## Question

**How does Thomas–Fermi screening lead to Linde's rule for Si in Al?**

I am modelling an aluminium line with dissolved silicon. The line is a free-electron gas, and each Si atom on an Al site is an impurity of excess valence $Z$. In the Born approximation the transport cross-section at the Fermi surface should be

$$
\sigma_{\rm tr}=\frac{2\pi Z^2}{a_0^2k_F^4}\left[\ln(1+y)-\frac{y}{1+y}\right],\qquad y=\frac{4k_F^2}{k_s^2},
$$

with $k_s$ the screening wavenumber. How is this derived, and why does the impurity resistivity then grow as $Z^2$? I would like to reach it by two different methods, so that one checks the other, and to know what each method assumes.

## Answer

The first route below uses plane waves, the golden rule and the Boltzmann equation. The second uses phase shifts and a balance of forces, and replaces the angular integral by a sum over angular momenta. Both start from the same screened potential.

### Conventions and the potential

Units are SI. The electron has charge $-e$ with $e>0$ and the free mass $m$, and $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$. The host has $n$ conduction electrons per volume, both spins counted, so $k_F=(3\pi^2n)^{1/3}$. There are $n_i$ impurities per volume, and results are kept to first order in $n_i$.

An impurity is a point charge $+Ze$ added to the uniform host. Let $V(r)$ be the potential energy of an electron near it. In the linearised Thomas–Fermi approximation the local electron density changes by $\delta n=-gV$, where $g=mk_F/(\pi^2\hbar^2)$ is the density of states at the Fermi energy per volume, for both spins. Poisson's equation becomes

$$
\nabla^2V-k_s^2V=\frac{Ze^2}{\varepsilon_0}\,\delta(\mathbf r),\qquad
k_s^2=\frac{e^2g}{\varepsilon_0}=\frac{4k_F}{\pi a_0}.
$$

The solution that vanishes at infinity is

$$
V(r)=-\frac{Ze^2}{4\pi\varepsilon_0r}\,e^{-k_sr}.
$$

With this $k_s$ the parameter $y$ is $\pi a_0k_F$. Neither $k_F$ nor $k_s$ contains $Z$.

The transport cross-section weights each deflection $\theta$ by the fraction of forward momentum lost:

$$
\sigma_{\rm tr}=\int(1-\cos\theta)\,\frac{d\sigma}{d\Omega}\,d\Omega .
$$

### Route 1: golden rule and Boltzmann equation

**Scattering rate.** Take plane waves in a volume $\Omega_0$ that holds $N_i=n_i\Omega_0$ impurities. For the momentum transfer $\mathbf q=\mathbf k'-\mathbf k$, the Fourier transform of the potential is

$$
\tilde V(q)=-\frac{Ze^2}{\varepsilon_0}\,\frac{1}{q^2+k_s^2}.
$$

The impurity positions are independent and uniformly distributed. The interference terms between different impurities then average to zero for $q\neq0$, and the golden rule gives

$$
W_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\,\frac{N_i}{\Omega_0^2}\,|\tilde V(q)|^2\,\delta(\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k'}).
$$

**Boltzmann equation.** Write the distribution as $f=f_0+\phi$, with $\phi$ of first order in the field $\mathbf E$. Elastic rates are symmetric in $\mathbf k$ and $\mathbf k'$, so the Pauli factors cancel in the difference of gain and loss:

$$
-e\,\mathbf E\cdot\mathbf v\,\frac{\partial f_0}{\partial\varepsilon}
=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}(\phi_{\mathbf k'}-\phi_{\mathbf k}).
$$

Try $\phi=e\tau\,\mathbf E\cdot\mathbf v\,\partial f_0/\partial\varepsilon$, with $\tau$ a function of energy. At fixed $\theta$, the average of $\mathbf v'$ over the azimuth about $\mathbf k$ is $\mathbf v\cos\theta$. The right-hand side is therefore $-\phi_{\mathbf k}/\tau$, and the equation is solved if

$$
\frac1\tau=\sum_{\mathbf k'}W_{\mathbf k\mathbf k'}(1-\cos\theta)
=n_i\,\frac{mk_F}{4\pi^2\hbar^3}\int|\tilde V(q)|^2(1-\cos\theta)\,d\Omega
$$

at the Fermi surface. Dividing by $n_iv_F$, with $v_F=\hbar k_F/m$, identifies the differential cross-section:

$$
\frac{d\sigma}{d\Omega}=\left(\frac{m}{2\pi\hbar^2}\right)^2|\tilde V(q)|^2
=\frac{4Z^2}{a_0^2\,(q^2+k_s^2)^2}.
$$

The last step used $me^2/(2\pi\varepsilon_0\hbar^2)=2/a_0$.

**Angular integral.** On the Fermi sphere $q^2=2k_F^2(1-\cos\theta)$. With $w=q^2$ this gives $1-\cos\theta=w/(2k_F^2)$ and $|d\cos\theta|=dw/(2k_F^2)$, and $w$ runs from 0 to $4k_F^2$. Hence

$$
\sigma_{\rm tr}=2\pi\,\frac{4Z^2}{a_0^2}\,\frac{1}{4k_F^4}\int_0^{4k_F^2}\frac{w\,dw}{(w+k_s^2)^2}.
$$

Splitting $w=(w+k_s^2)-k_s^2$ in the numerator gives

$$
\int_0^{4k_F^2}\frac{w\,dw}{(w+k_s^2)^2}
=\left[\ln(w+k_s^2)+\frac{k_s^2}{w+k_s^2}\right]_0^{4k_F^2}
=\ln(1+y)-\frac{y}{1+y},
$$

and therefore

$$
\boxed{\;\sigma_{\rm tr}=\frac{2\pi Z^2}{a_0^2k_F^4}\left[\ln(1+y)-\frac{y}{1+y}\right]\;}
$$

**Resistivity.** For a degenerate gas $-\partial f_0/\partial\varepsilon$ is replaced by $\delta(\varepsilon-\varepsilon_F)$. The current density is then

$$
\mathbf j=-e\int\frac{d^3k}{4\pi^3}\,\mathbf v\,\phi=e^2\tau\,\frac{gv_F^2}{3}\,\mathbf E=\frac{ne^2\tau}{m}\,\mathbf E,
$$

because $gv_F^2/3=k_F^3/(3\pi^2m)=n/m$. With $1/\tau=n_iv_F\sigma_{\rm tr}$, the impurity resistivity is

$$
\rho=\frac{m}{ne^2\tau}=\frac{n_i}{n}\,\frac{\hbar k_F}{e^2}\,\sigma_{\rm tr}\;\propto\;Z^2 .
$$

The proportionality holds at fixed host and fixed $n_i$, since $Z$ enters through the prefactor of $\sigma_{\rm tr}$ and nowhere else. This is Linde's rule.

### Route 2: phase shifts and force balance

**Cross-section from phase shifts.** A spherical potential shifts the phase of the partial wave $l$ by $\delta_l$. The scattering amplitude at wavenumber $k$ is

$$
f(\theta)=\frac1k\sum_{l=0}^\infty(2l+1)\,a_l\,P_l(\cos\theta),\qquad a_l=e^{i\delta_l}\sin\delta_l .
$$

Orthogonality of the Legendre polynomials, and the recurrence for $\cos\theta\,P_l$, give

$$
\sigma_{\rm tr}=\frac{4\pi}{k^2}\sum_l\left[(2l+1)|a_l|^2-2(l+1)\,\mathrm{Re}(a_l^*a_{l+1})\right].
$$

Since $\sum_l(2l+1)|a_l|^2=\sum_l(l+1)\left(|a_l|^2+|a_{l+1}|^2\right)$, the bracket completes to a square. With $a_l=(e^{2i\delta_l}-1)/(2i)$ the result is

$$
\sigma_{\rm tr}=\frac{4\pi}{k^2}\sum_{l=0}^\infty(l+1)\,|a_l-a_{l+1}|^2
=\frac{4\pi}{k^2}\sum_{l=0}^\infty(l+1)\sin^2(\delta_l-\delta_{l+1}).
$$

**Phase shifts to first order.** Let $u_l$ be the radial function with the potential, normalised to $\sin(kr-l\pi/2+\delta_l)$ at large $r$. Let $w_l=kr\,j_l(kr)$ be the free one. Their radial equations give

$$
\frac{d}{dr}\left(w_lu_l'-u_lw_l'\right)=\frac{2mV}{\hbar^2}\,u_lw_l .
$$

Integration from 0 to infinity gives $-k\sin\delta_l$ on the left. To first order in $V$, $u_l$ becomes $w_l$ and $\sin\delta_l$ becomes $\delta_l$. For the screened potential, with $k=k_F$,

$$
\delta_l=\frac{2k_FZ}{a_0}\int_0^\infty r\,e^{-k_sr}\,j_l(k_Fr)^2\,dr .
$$

To do this integral, put $\mu=\cos\theta$ and $b=k_F\sqrt{2-2\mu}$. Gegenbauer's addition theorem reads

$$
\frac{\sin br}{br}=\sum_l(2l+1)\,j_l(k_Fr)^2P_l(\mu),
$$

so $j_l(k_Fr)^2$ is half the integral of $P_l(\mu)\sin(br)/(br)$ over $\mu$ from $-1$ to 1. The radial integral of $e^{-k_sr}\sin(br)/b$ is $1/(b^2+k_s^2)$. Define

$$
x=1+\frac{k_s^2}{2k_F^2}=1+\frac2y .
$$

Then $b^2+k_s^2=2k_F^2(x-\mu)$, and Neumann's formula for the Legendre function of the second kind,

$$
Q_l(x)=\frac12\int_{-1}^{1}\frac{P_l(\mu)}{x-\mu}\,d\mu\quad(x>1),\qquad\text{gives}\qquad
\delta_l=\frac{Z}{a_0k_F}\,Q_l(x).
$$

**The sum over $l$.** To lowest order the sine is replaced by its argument, and what remains is

$$
T=\sum_{l=0}^\infty(l+1)\,(Q_l-Q_{l+1})^2 .
$$

The functions obey $(2l+1)xQ_l=(l+1)Q_{l+1}+lQ_{l-1}$ for $l\ge1$, and $xQ_0=Q_1+1$. For $x>1$ they fall off exponentially with $l$, so the sums below converge and their upper boundary terms vanish.

*First sum.* Let $S=\sum_l(2l+1)Q_l(x)^2$. Take a second argument $x'>1$ and define

$$
A_l=(l+1)\left[Q_{l+1}(x)Q_l(x')-Q_l(x)Q_{l+1}(x')\right].
$$

Multiply the recurrence at $x$ by $Q_l(x')$ and subtract the same expression with $x$ and $x'$ exchanged. For $l\ge1$ this gives

$$
(x-x')(2l+1)Q_l(x)Q_l(x')=A_l-A_{l-1}.
$$

For $l=0$ the right-hand side is $A_0+Q_0(x')-Q_0(x)$. The sum telescopes to $Q_0(x')-Q_0(x)$. Dividing by $x-x'$ and letting $x'\to x$ gives

$$
S=-\frac{dQ_0}{dx}=\frac{1}{x^2-1},\qquad Q_0(x)=\frac12\ln\frac{x+1}{x-1}.
$$

*Second sum.* Multiply the recurrence by $Q_l$ and sum over all $l$:

$$
xS=Q_0+2\sum_{l=0}^\infty(l+1)\,Q_lQ_{l+1}.
$$

*Together.* The squares in $T$ add up to $S$, and the cross terms to $-(xS-Q_0)$. Hence

$$
T=S-(xS-Q_0)=Q_0-(x-1)S=Q_0-\frac{1}{x+1}.
$$

With $x=1+2/y$ one has $Q_0=\frac12\ln(1+y)$ and $1/(x+1)=\frac12\,y/(1+y)$. Therefore

$$
\sigma_{\rm tr}=\frac{4\pi}{k_F^2}\,\frac{Z^2}{a_0^2k_F^2}\,T
=\frac{2\pi Z^2}{a_0^2k_F^4}\left[\ln(1+y)-\frac{y}{1+y}\right],
$$

the boxed result of route 1.

**Resistivity from forces.** Let the electron gas drift as a displaced Fermi sphere with small velocity $\mathbf u$. To first order in $\mathbf u$ the distribution changes by $\hbar\mathbf k\cdot\mathbf u\,\delta(\varepsilon-\varepsilon_F)$. An electron of wavevector $\mathbf k$ meets one impurity at the rate $v\sigma_{\rm tr}$ per unit density and delivers on average the momentum $\hbar\mathbf k$, the factor $1-\cos\theta$ being contained in $\sigma_{\rm tr}$. The Pauli-blocking term is antisymmetric under exchange of initial and final states and sums to zero. The force on one impurity is

$$
\mathbf F=\int\frac{d^3k}{4\pi^3}\,\hbar\mathbf k\,v\,\sigma_{\rm tr}\,(\hbar\mathbf k\cdot\mathbf u)\,\delta(\varepsilon-\varepsilon_F)
=n\hbar k_F\sigma_{\rm tr}\,\mathbf u .
$$

In the steady state the electric force on the electrons equals the momentum they lose, $-ne\mathbf E=n_i\mathbf F$. With $\mathbf j=-ne\mathbf u$ this becomes

$$
\mathbf E=\frac{n_i}{n}\,\frac{\hbar k_F}{e^2}\,\sigma_{\rm tr}\,\mathbf j ,
$$

the same resistivity as before, again proportional to $Z^2$.

**A check on the screening charge.** The recurrence also gives $(x-1)\sum_l(2l+1)Q_l=1$, by telescoping. With $x-1=2/y$ and $y=\pi a_0k_F$,

$$
\frac2\pi\sum_{l=0}^\infty(2l+1)\,\delta_l=\frac2\pi\,\frac{Z}{a_0k_F}\,\frac y2=Z .
$$

By Friedel's sum rule the left-hand side is the number of electrons drawn to the impurity. The first-order phase shifts thus account for the full neutralising charge.

### Numbers for a model of Si in Al

Al and Si have atomic numbers 13 and 14. With the same ten-electron core assigned to both, the host has three conduction electrons per atom and the impurity has $Z=1$. I assume a host density of 6 × 10²⁸ atoms per m$^3$, and take 1 atomic percent of impurities. The results belong to this free-electron model.

| Quantity | Value |
|---|---|
| $k_F$ | 17.5 nm$^{-1}$ |
| $k_s$ | 20.5 nm$^{-1}$ |
| $y$ | 2.90 |
| $\ln(1+y)-y/(1+y)$ | 0.618 |
| $\sigma_{\rm tr}$ | 0.0149 nm$^2$ |
| $\rho$ from impurities | 3.56 × 10⁻⁹ Ω m |

In the same host, with the same core and the same concentration, P ($Z=2$) gives four times this resistivity. Mg ($Z=-1$) gives the same resistivity as Si, because the sign of $Z$ drops out of the square.

### What each route assumes

**Both routes** take

- free electrons with a spherical Fermi surface, in the degenerate limit;
- a point-like excess charge with static, linearised Thomas–Fermi screening;
- elastic scattering from impurities that act independently, to first order in $n_i$;
- a scattering amplitude of first order in $V$.

**Route 1** uses the first-order amplitude through the golden rule. It also needs independent, uniformly distributed impurity positions, which remove the interference terms. The relaxation time is no extra assumption here: the trial form of $\phi$ solves the linearised Boltzmann equation for elastic, isotropic scattering.

**Route 2** assumes a displaced Fermi sphere and adds the forces on separate impurities. Its formula for $\sigma_{\rm tr}$ in terms of $\sin^2(\delta_l-\delta_{l+1})$ does not require a weak potential. The Born approximation enters in two later steps: the first-order $\delta_l$, and the replacement of the sine by its argument.

The second of these steps can be sized within the model. For $Z=1$ the first-order phase shift is $\delta_0=$ 0.737 rad. Keeping the sine, with the same $\delta_l$, multiplies $\sigma_{\rm tr}$ by 0.904. Going from $Z=1$ to $Z=2$ then raises $\sigma_{\rm tr}$ by a factor of 2.93 instead of 4. The $Z^2$ law is thus tied to the lowest order in $V$, where both routes give the boxed cross-section.

The transport cross-section $\sigma_{\rm tr}$ is plotted against $Z^2$ at the fixed host density of 6 × 10²⁸ atoms per m$^3$, with the same first-order $\delta_l$ behind both curves. The boxed result is a straight line through the origin. The curve that keeps the sine starts along this line and falls further below it as $Z^2$ grows.

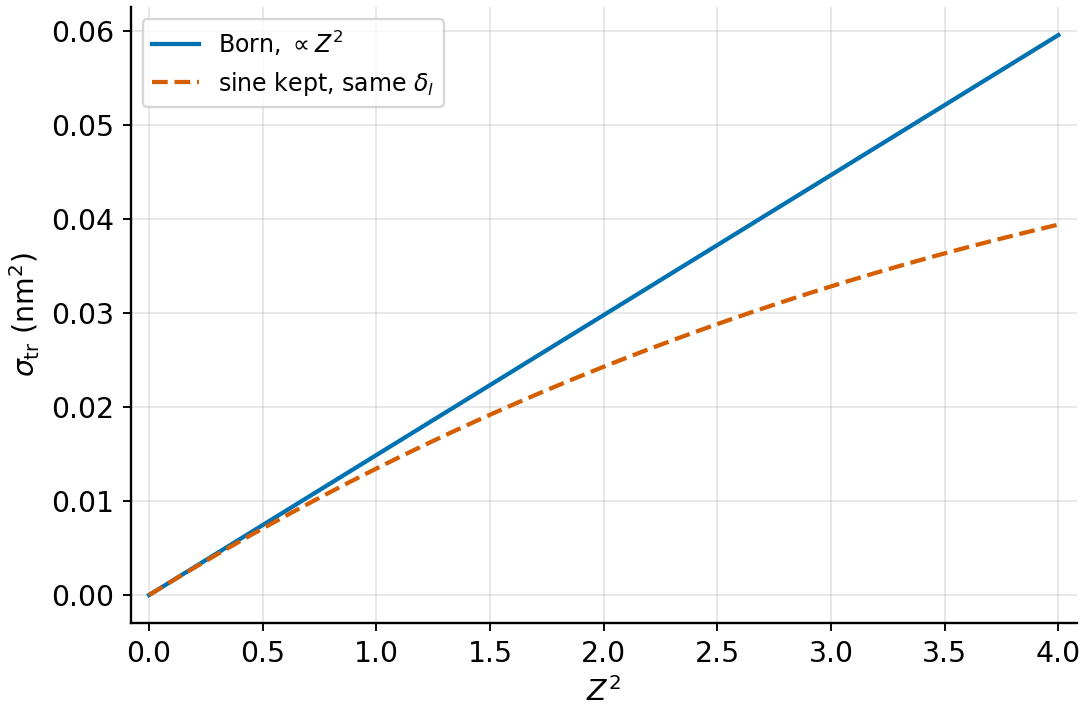

